# Which reduced fraction sets the composition of a phosphorus glass?

**Question.** In a low-pressure diffusion tube, P₂O₅ enters the glass on a silicon wafer at flux $F$. Silicon reduces a small fraction $a$ of it, and O₂ separately forms SiO₂ at flux $G$. I have the formula

$$x=\frac{(1-a)F}{\left(1+\tfrac32a\right)F+G}$$

for the mean mole fraction of P₂O₅ in the glass. Where does the $\tfrac32$ come from? If the reduction rate changes as the glass grows, is $a$ the fraction at the end or over the whole run? I'd like the smallest model that can be solved completely and compared with the formula.

---

## Answer

The $\tfrac32$ is the net gain in oxide units when one P₂O₅ is reduced, and $a$ is the fraction over the whole run. A model with two amounts, P₂O₅ and SiO₂, and one rate constant shows both.

### Conventions and the general balance

All amounts are per wafer area. $F$ counts P₂O₅ formula units. $G$ counts SiO₂ units formed by

$$\mathrm{Si+O_2\to SiO_2},$$

so it also equals the flux of O₂ molecules consumed in this reaction. Oxygen used to make P₂O₅ from a source gas is not part of $G$.

The premises are:

- there is no glass at the start;
- the glass consists of P₂O₅ and SiO₂, and neither evaporates;
- reduced phosphorus leaves the glass for the silicon;
- the reduction is

$$\mathrm{2\,P_2O_5+5\,Si\to4\,P+5\,SiO_2}.$$

Each reduced P₂O₅ therefore removes one oxide unit and adds $\tfrac52$ units of SiO₂, a net gain of $\tfrac32$.

Let $\Phi$ be the P₂O₅ that has entered by time $t$, $\Gamma$ the SiO₂ formed by O₂, and $a$ the reduced part of $\Phi$ divided by $\Phi$. The glass then holds

$$n=(1-a)\Phi,\qquad s=\tfrac52a\Phi+\Gamma$$

units of P₂O₅ and SiO₂. Hence

$$x=\frac{n}{n+s}=\frac{(1-a)\Phi}{\left(1+\tfrac32a\right)\Phi+\Gamma}.$$

For constant fluxes, $\Phi=Ft$ and $\Gamma=Gt$. The time cancels and your formula follows. The balance uses totals alone, so it holds for any depth profile in the glass and any history of the reduction.

### The smallest model

Take a well-mixed glass in which each P₂O₅ unit is reduced at a constant rate $r$, with $F$ and $G$ constant:

$$\frac{dn}{dt}=F-rn,\qquad \frac{ds}{dt}=\tfrac52rn+G,\qquad n(0)=s(0)=0.$$

The first equation gives

$$n(t)=\frac Fr\left(1-e^{-rt}\right).$$

With $u=rt$, the fraction of all entered P₂O₅ that has been reduced is

$$a(u)=1-\frac{n}{Ft}=1-\frac{1-e^{-u}}{u}.$$

Integrating the second equation gives

$$s(t)=\tfrac52\left[Ft-n(t)\right]+Gt=\tfrac52a(u)Ft+Gt.$$

These are the amounts in the general balance. The closed form of the model is

$$x(u)=\frac{qF}{\left(\tfrac52-\tfrac32q\right)F+G},\qquad q=\frac{1-e^{-u}}{u}=1-a(u).$$

Substituting $q=1-a$ returns your formula with no approximation.

### Why the fraction at the end is different

At time $t$, the reduction rate divided by the arrival rate is

$$b(u)=\frac{rn}{F}=1-e^{-u}.$$

The fraction over the whole run is its time average:

$$a(u)=\frac1u\int_0^u b(v)\,dv.$$

Since $b$ increases with $u$, $a<b$ for every $u>0$. Since $b(v)<v$ for $v>0$, also $a<u/2$, so a small $rt$ guarantees a small reduced fraction. As $u\to0$, the ratio $b/a$ tends to 2.

Putting $b$ in place of $a$ answers another question:

$$y=\frac{(1-b)F}{\left(1+\tfrac32b\right)F+G}=\frac{dn/dt}{d(n+s)/dt}.$$

This is the P₂O₅ share of the net oxide gain at time $t$. It is not the mean composition of the glass.

### Numbers

Take a run of 1000 s. The model parameters are assumed: $F$ = 10¹³ cm⁻² s⁻¹, $G$ = 5 × 10¹³ cm⁻² s⁻¹ and $r$ = 10⁻⁴ s⁻¹. They give $u$ = 0.100 and $a$ = 0.04837, which is below one tenth.

| Amount after the run | Expression | Value (cm⁻²) |
|---|---|---:|
| P₂O₅ entered | $Ft$ | 1.00 × 10¹⁶ |
| P₂O₅ left in the glass | $(1-a)Ft$ | 9.52 × 10¹⁵ |
| SiO₂ from reduction | $\tfrac52aFt$ | 1.21 × 10¹⁵ |
| SiO₂ from O₂ | $Gt$ | 5.00 × 10¹⁶ |
| All oxide units | $n+s$ | 6.07 × 10¹⁶ |
| P atoms released to the silicon | $2aFt$ | 9.67 × 10¹⁴ |

For a comparison that does not put $a$ in by hand, measure amounts in units of $Ft$ and let $\tau$ run from 0 to 1 during the process. With $N=n/(Ft)$, $S=s/(Ft)$ and $g=G/F$, the rate equations become

$$\frac{d}{d\tau}\begin{pmatrix}N\\S\\1\end{pmatrix}=
\begin{pmatrix}-u&0&1\\ \tfrac52u&0&g\\0&0&0\end{pmatrix}
\begin{pmatrix}N\\S\\1\end{pmatrix}.$$

The exponential of this matrix, applied to the initial vector $(0,0,1)^T$, gives the final amounts.

| Calculation | P₂O₅ mole fraction |
|---|---:|
| Model, from the matrix exponential | 0.15671 |
| General formula with $a$ over the whole run | 0.15671 |
| Same expression with $b$ at the end | 0.14730 |

The first two agree. The third is lower because it describes the last increment of oxide.

The plot below shows $x$ and $y$ against the run time $t$, with $F$ = 10¹³ cm⁻² s⁻¹, $G$ = 5 × 10¹³ cm⁻² s⁻¹ and $r$ = 10⁻⁴ s⁻¹ held fixed. Both start near the value without reduction, $F/(F+G)$, but $y$ falls faster than $x$ at first and stays below it throughout.

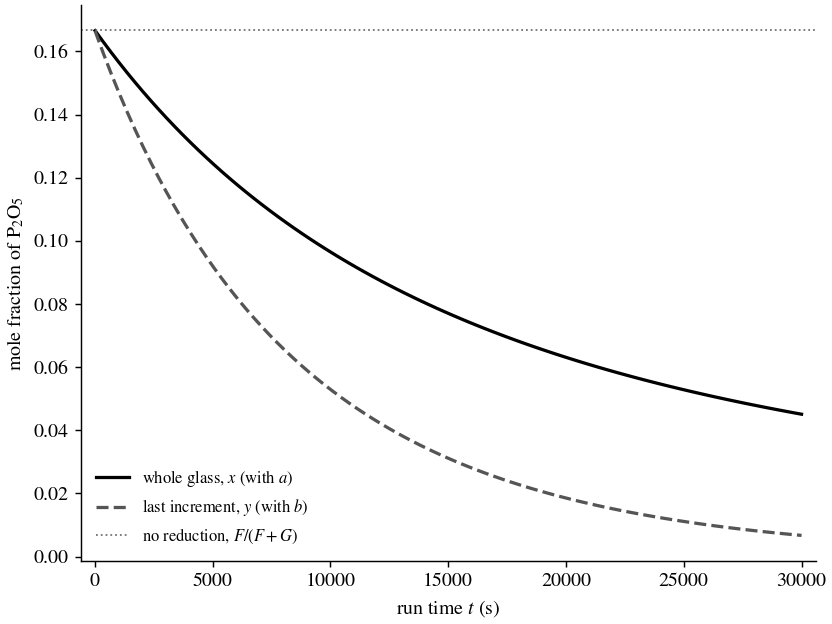

### The limit of small reduction

Without reduction, the mole fraction is $x_0=F/(F+G)$. Set $c=\tfrac32x_0$. Dividing the numerator and denominator of the general formula by $F+G$ gives

$$x=x_0\frac{1-a}{1+ca}
=x_0\left[1-(1+c)a\right]+\frac{x_0c(1+c)a^2}{1+ca}.$$

The term linear in $a$ contains two effects: the loss of P₂O₅ contributes $-x_0a$, and the net gain in oxide units contributes $-x_0ca$. The last term is the complete remainder. It is positive for $a>0$, so the linear estimate lies below the full result.

In the example, $x_0$ = 0.16667, the linear estimate is 0.15659, and the remainder is 1.20 × 10⁻⁴. Their sum, linear estimate plus remainder, is the value 0.15671 found above.

**So use the reduced fraction accumulated over the run.** With that definition, the two-amount model and the general balance give the same composition at every time $t>0$.